# How long independent starts protect an average

**Claim:** If Langevin replicas start independently from equilibrium but then share one noise sequence, their average keeps most of its statistical value for about $1/\gamma$, the time over which the starts are forgotten.

The test case is the mean position of $R=8$ replicas of a harmonic mode, worked out analytically for frequency $\omega=10\ \mathrm{ps^{-1}}$ and friction $\gamma=1\ \mathrm{ps^{-1}}$. The thermal variance of one replica is $\sigma^2$. Look for the place where the orange curve meets the dashed one, and compare its time with $1/\gamma=1$ ps.

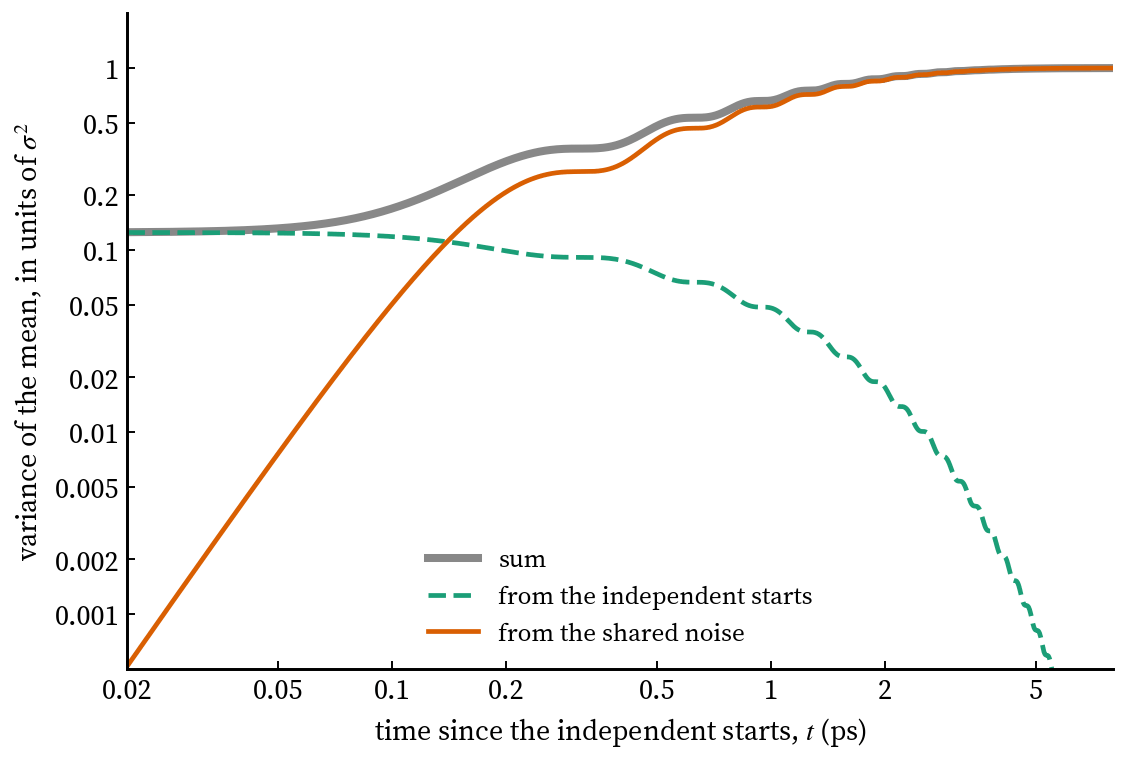

At the crossing the dashed curve has barely left its plateau, so the starts are still well remembered. Yet half the variance of the mean is already common to all replicas. Averaging divides the remembered part by $R$ and leaves the shared part whole, so the two become equal once a fraction $1/(R+1)$ of the memory is gone. The average is then worth $(R+1)/2=4.5$ independent replicas.

The lower left of the orange curve tells how soon this happens. From 0.02 to 0.05 ps it rises by a factor of about 15, close to $2.5^3$. White noise acts on the velocity, whose variance grows as $t$; integration to position makes that $t^3$:

$$\frac{\mathrm{Var}_{\rm shared}}{\sigma^2}\simeq\tfrac23\,\gamma\omega^2t^3,\qquad t_\times\simeq\left[\frac{3}{2\gamma\omega^2(R+1)}\right]^{1/3}.$$

The law needs $\omega t\ll1$. For eight replicas the orange curve has already bent below it at the crossing, which therefore comes somewhat later than the formula says.

**Now take 64 replicas.** The formula gives $t_\times\simeq0.061$ ps. The orange curve does not depend on $R$, so the same plot can check this: find where it reaches $1/65\approx0.015$. Eight times as many replicas lose half their worth in roughly half the time.

**Or lower the friction tenfold.** Eight replicas now cross after the cubic rise has ended, when the memory fades as $e^{-\gamma t}$. Then $t_\times\simeq\ln(1+1/R)/\gamma\approx1.2$ ps: much later, but still only about an eighth of $1/\gamma$.